# Silicon tetrahedra in CVD oxynitride from a four-bond model

## Counting the bonds

I take a model CVD film of composition SiO$_x$N$_y$ and want the fraction $P(v)$ of its silicon atoms that are bonded to $v$ oxygens and $4-v$ nitrogens. I call the film saturated when every silicon has four bonds, every oxygen two and every nitrogen three, and every bond joins a silicon to an oxygen or a nitrogen. This premise excludes hydrogen, dangling bonds and bonds between like atoms.

Counting the bonds per silicon once from the anion end and once from the silicon end gives

$$2x+3y=4 .$$

Of these four bonds, $2x$ end on oxygen and $3y$ on nitrogen. The two bond fractions are therefore

$$p=\frac{x}{2},\qquad q=\frac{3y}{4}=1-\frac{x}{2}. \tag{1}$$

I keep $0<x<2$, so that both are positive. Angle brackets will denote an average over silicon atoms. Each Si–O bond belongs to one silicon, so $\langle v\rangle=4p=2x$ however the bonds are arranged.

My working composition is $x$ = 1.2, which gives $y$ = 0.533, $p$ = 0.600 and $q$ = 0.400. The oxygen share of the anions, $x/(x+y)$ = 0.692, is larger than $p$, because an oxygen takes two bonds where a nitrogen takes three.

## One silicon, four two-state bonds

I pick a silicon atom at random and number its bonds from 1 to 4 in random order. I set $s_i=1$ if bond $i$ ends on oxygen and $s_i=0$ if it ends on nitrogen. The model has $2^4=16$ states, with $v=s_1+s_2+s_3+s_4$ and $\langle s_i\rangle=p$.

By a homogeneous film I mean one in which the four variables are mutually independent. The weight of a state is then

$$W(s_1,s_2,s_3,s_4)=\prod_{i=1}^{4}p^{s_i}q^{1-s_i}=p^vq^{4-v}.$$

To collect the states by $v$, I attach a factor $z$ to each Si–O bond and sum over all 16. The sum factorises bond by bond:

$$G(z)=\sum_{s_1,\dots,s_4}W z^{v}=(q+pz)^4 .$$

The coefficient of $z^v$ is the fraction I want. With (1) it reads

$$P_{\rm ind}(v)=\binom{4}{v}\left(\frac{x}{2}\right)^{v}\left(1-\frac{x}{2}\right)^{4-v}. \tag{2}$$

The multiplicities 1, 4, 6, 4, 1 count the ways of placing the oxygens on the four bonds. From $G'(1)=4p$ I recover the mean. From $G''(1)=\langle v(v-1)\rangle=12p^2$ I get the variance,

$$\sigma^2_{\rm ind}=12p^2+4p-16p^2=4pq .$$

I call a tetrahedron mixed when $v$ is 1, 2 or 3, and write $m$ for the mixed fraction. Using $p+q=1$,

$$m_{\rm ind}=1-p^4-q^4=2pq\,(2-pq).$$

## The separated film

The same atoms can be divided between the two binary compounds:

$$\mathrm{SiO}_x\mathrm{N}_y\;\to\;\frac{x}{2}\,\mathrm{SiO_2}+\frac{y}{4}\,\mathrm{Si_3N_4}.$$

The oxide holds a share $x/2=p$ of the silicon, and the nitride holds $3y/4=q$. The two shares add to one by the saturation condition.

A path of bonds from an SiO$_4$ unit to an SiN$_4$ unit begins through an oxygen and ends through a nitrogen, so it passes at least one mixed tetrahedron. I therefore define the separated film as the limit in which such boundary atoms make up a vanishing share of the silicon. Two of the 16 states survive, and

$$P_{\rm sep}(4)=p,\qquad P_{\rm sep}(0)=q,\qquad m_{\rm sep}=0. \tag{3}$$

The mean is again $4p$. The variance is $16p-16p^2=16pq$, four times that of the homogeneous film.

At $x$ = 1.2, equations (2) and (3) give:

| Quantity | Homogeneous | Separated |
|---|---|---|
| $P(0)$, SiN$_4$ | 0.0256 | 0.4000 |
| $P(1)$, SiON$_3$ | 0.1536 | 0 |
| $P(2)$, SiO$_2$N$_2$ | 0.3456 | 0 |
| $P(3)$, SiO$_3$N | 0.3456 | 0 |
| $P(4)$, SiO$_4$ | 0.1296 | 0.6000 |
| Mean of $v$ | 2.40 | 2.40 |
| Variance of $v$ | 0.960 | 3.84 |
| Mixed fraction $m$ | 0.8448 | 0 |

The two largest entries of the homogeneous distribution coincide. I can see why from the ratio of neighbouring terms,

$$\frac{P_{\rm ind}(v+1)}{P_{\rm ind}(v)}=\frac{4-v}{v+1}\,\frac{p}{q}, \tag{4}$$

which equals one for $v=2$ when $p/q=3/2$, as it does here.

The five tetrahedra take turns as the most common one on the way from nitride to oxide, and each mixed one peaks at $x=v/2$. The curves are the fractions (2) of the homogeneous film against $x$, with $y$ fixed by saturation. My working composition, marked at $x$ = 1.2, lies where the SiO$_2$N$_2$ and SiO$_3$N curves cross.

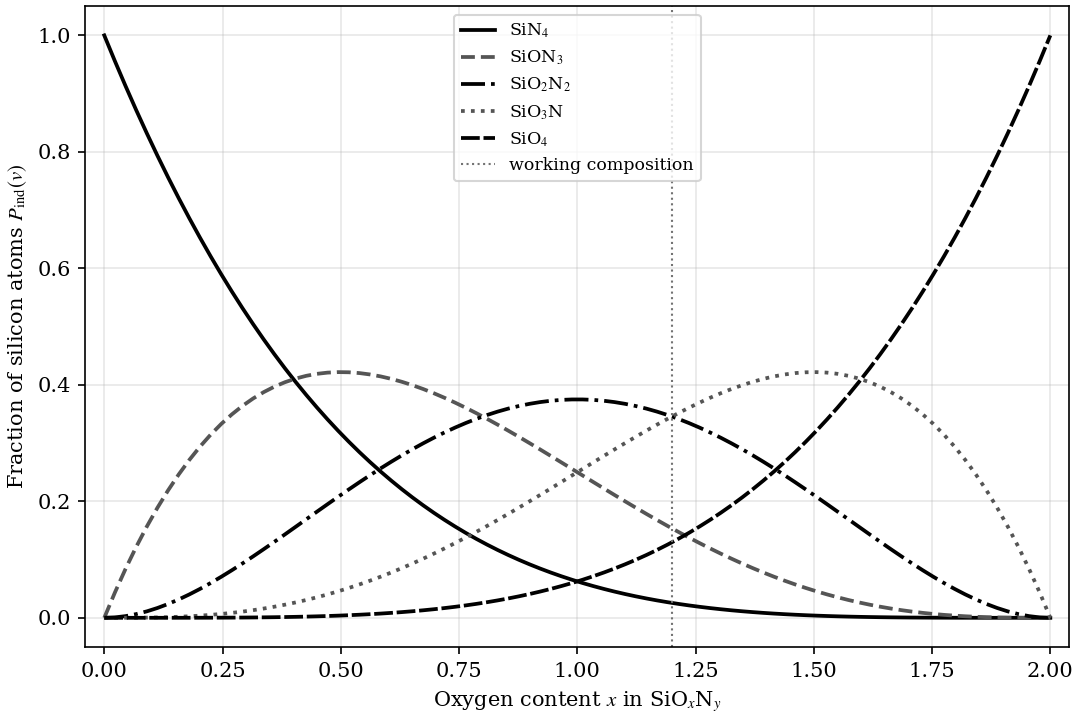

Separation raises the SiO$_4$ fraction by the factor $p^{-3}$ = 4.63 and the SiN$_4$ fraction by $q^{-3}$ = 15.6. Any property that is an average over silicon atoms of a linear function of $v$ has the same value in both films, because the means agree. To tell the films apart by such an average I need a function that is nonlinear in $v$.

## What the variance decides

I now drop independence and allow any weights on the 16 states that have the mean $4p$. Random numbering makes the six pairs of bonds equivalent, so one correlation coefficient describes them:

$$c=\frac{\langle s_1s_2\rangle-p^2}{pq}.$$

The variance of $v$ contains four single-bond terms $pq$ and twelve ordered cross terms $cpq$:

$$\sigma^2=4pq\,(1+3c). \tag{5}$$

The homogeneous film has $c=0$ and the separated film has $c=1$. The number of unlike bond pairs on a silicon is $v(4-v)$, and its mean follows from (5):

$$\langle v(4-v)\rangle=16pq-\sigma^2=12pq\,(1-c).$$

For $v=0,\dots,4$ this number takes the values 0, 3, 4, 3, 0. Its mean thus lies between $3m$ and $4m$, which gives

$$3pq\,(1-c)\le m\le 4pq\,(1-c). \tag{6}$$

Since $m$ cannot be negative, $c\le1$. At $c=1$ the mixed fraction vanishes, and the mean then forces $P(4)=p$. The two-population distribution (3) is therefore the unique distribution of largest variance at a given composition. At $c=0$ and my working composition, (6) confines $m$ to the range from 0.720 to 0.960.

## Why I keep all four bonds

The value $c=0$ does not force the binomial form. To show this, I add a term $\delta\,(-1)^{s_1+s_2+s_3+s_4}$ to each independent weight $W$. The added term cancels in a sum over any one bond, so every set of three bonds keeps its independent distribution. The normalisation, mean and variance are unchanged, while the fractions become

$$\tilde P(v)=P_{\rm ind}(v)+\delta\,(-1)^v\binom{4}{v}.$$

With an assumed $\delta$ = 0.02, all 16 weights stay positive at my composition, and the SiO$_2$N$_2$ fraction moves from 0.3456 to 0.4656. Statements about three bonds at a time thus leave $P(v)$ undetermined. In this sense the four-bond model is the smallest that contains the result.

A test that does decide the matter comes from (4). Dividing successive ratios removes the composition:

$$\frac{P(1)^2}{P(0)P(2)}=\frac83,\qquad \frac{P(2)^2}{P(1)P(3)}=\frac94,\qquad \frac{P(3)^2}{P(2)P(4)}=\frac83 . \tag{7}$$

Conversely, suppose five positive fractions obey (7). The weights per state, $w_v=P(v)/\binom4v$, then satisfy $w_v^2=w_{v-1}w_{v+1}$, so they form a geometric sequence $w_v=w_0r^v$. Normalisation gives $w_0=(1+r)^{-4}$, and the mean gives $r/(1+r)=p$. This is (2), so the three conditions (7) are necessary and sufficient for it.

## A closed-form path between the two films

To connect (2) with (3), I let the film consist of saturated regions with different local Si–O bond fractions $u$. Within each region the bonds are independent, and boundary atoms again have vanishing weight. For the distribution of $u$ over silicon atoms I assume a beta density,

$$\rho(u)=\frac{u^{a-1}(1-u)^{b-1}}{B(a,b)},\qquad a=\frac{p}{\theta},\quad b=\frac{q}{\theta},$$

where $B$ is Euler's beta function and $\theta>0$ sets the spread. The mean of $u$ is $a/(a+b)=p$, so the overall composition is fixed as $\theta$ varies.

Averaging $\binom4v u^v(1-u)^{4-v}$ over $\rho$ gives $\binom4v B(a+v,b+4-v)/B(a,b)$. I reduce the beta functions with $\Gamma(t+1)=t\,\Gamma(t)$ and multiply numerator and denominator by $\theta^4$:

$$P_\theta(v)=\binom4v\,\frac{\prod_{k=0}^{v-1}(p+k\theta)\;\prod_{k=0}^{3-v}(q+k\theta)}{(1+\theta)(1+2\theta)(1+3\theta)} . \tag{8}$$

An empty product equals one. At $\theta=0$ this expression is (2). For the mixed tetrahedra the numerator has degree two in $\theta$ and the denominator degree three, so their fractions vanish as $\theta\to\infty$. In that limit $P_\theta(4)\to p$ and $P_\theta(0)\to q$, which is (3).

Two bonds on one silicon share the same $u$. Hence $\langle s_1s_2\rangle$ is the mean of $u^2$, equal to $p(p+\theta)/(1+\theta)$, and

$$c=\frac{\theta}{1+\theta}. \tag{9}$$

For a partly separated model film I assume $\theta$ = 0.2. Then $c$ = 0.167, and the local composition $2u$ has a standard deviation $2\sqrt{pqc}$ = 0.400. The mixed fraction is 0.714, inside the bounds 0.600 and 0.800 set by (6).

## From one silicon to the whole network

The general statement concerns a network with fixed numbers of atoms, in which the silicons compete for the same anion bonds. I take $n$ silicon atoms with $M=4n$ bond ends. The anions offer $M$ ends as well, of which $K=pM$ belong to oxygen. As the network version of random bonding I assume that all $M!$ pairings of silicon ends with anion ends are equally likely. This premise imposes no geometry and admits pairings that join a silicon twice to the same anion.

The four bonds of a given silicon are now four draws without replacement. With the falling product $K^{\underline{j}}=K(K-1)\cdots(K-j+1)$,

$$P_M(v)=\binom4v\frac{K^{\underline{v}}\,(M-K)^{\underline{4-v}}}{M^{\underline{4}}}. \tag{10}$$

Dividing every factor by $M$ turns (10) into the algebraic expression (8) with $\theta=-1/M$. Equation (9) then gives $c=-1/(M-1)$. The correlation is negative because an oxygen end used by one bond is unavailable to the next. Expanding (8) to first order in $\theta$, I find

$$\frac{P_M(v)}{P_{\rm ind}(v)}=1+\frac1M\left[6-\frac{v(v-1)}{2p}-\frac{(4-v)(3-v)}{2q}\right]+O(M^{-2}). \tag{11}$$

At fixed composition the network therefore tends to the four-bond result as $M\to\infty$.

At $x$ = 1.2, the smallest cell with whole numbers of atoms has 15 silicons, 18 oxygens and 8 nitrogens, since the first and last of these counts have no common factor. It has $M$ = 60 and $K$ = 36. I compare it with a cell of 1500 silicons, with the four-bond result and with the partly separated film:

| Quantity | Cell, $n$ = 15 | Cell, $n$ = 1500 | Four independent bonds | $\theta$ = 0.2 |
|---|---|---|---|---|
| $P(0)$ | 0.0218 | 0.0256 | 0.0256 | 0.0714 |
| $P(1)$ | 0.1494 | 0.1536 | 0.1536 | 0.1714 |
| $P(2)$ | 0.3566 | 0.3457 | 0.3456 | 0.2571 |
| $P(3)$ | 0.3514 | 0.3457 | 0.3456 | 0.2857 |
| $P(4)$ | 0.1208 | 0.1295 | 0.1296 | 0.2143 |
| Variance of $v$ | 0.9112 | 0.9595 | 0.9600 | 1.4400 |
| $P(2)^2/[P(1)P(3)]$ | 2.421 | 2.252 | 2.250 | 1.350 |

In the small cell the SiO$_2$N$_2$ fraction exceeds the four-bond value by 3.18 %, and the first-order term of (11) gives 3.06 %. A finite cell narrows the distribution, whereas a spread in local composition widens it, as the signs of $c$ in (5) require.

Equation (10) is an average over pairings, so I still have to show that it describes a single large network. Let $f_v$ be the fraction of silicons with $v$ oxygens in one pairing. It is the mean of $n$ indicator variables, each with expectation $P_M(v)$. Two given silicons both have $v$ oxygens with probability

$$J=\binom4v^{2}\,\frac{K^{\underline{2v}}\,(M-K)^{\underline{8-2v}}}{M^{\underline{8}}},$$

and summing the variances and covariances of the indicators gives

$$\operatorname{Var}f_v=\frac{P_M(v)\,[1-P_M(v)]}{n}+\left(1-\frac1n\right)\left[J-P_M(v)^2\right].$$

For $v=2$ the standard deviation of $f_v$ is 0.119 in the small cell and 0.0117 in the large one. As $n\to\infty$, both $J$ and $P_M(v)^2$ tend to $p^{2v}q^{8-2v}\binom4v^2$, so the variance vanishes. By Chebyshev's inequality, the fractions in a single saturated, randomly paired network converge in probability to the distribution (2) of one silicon with four independent bonds.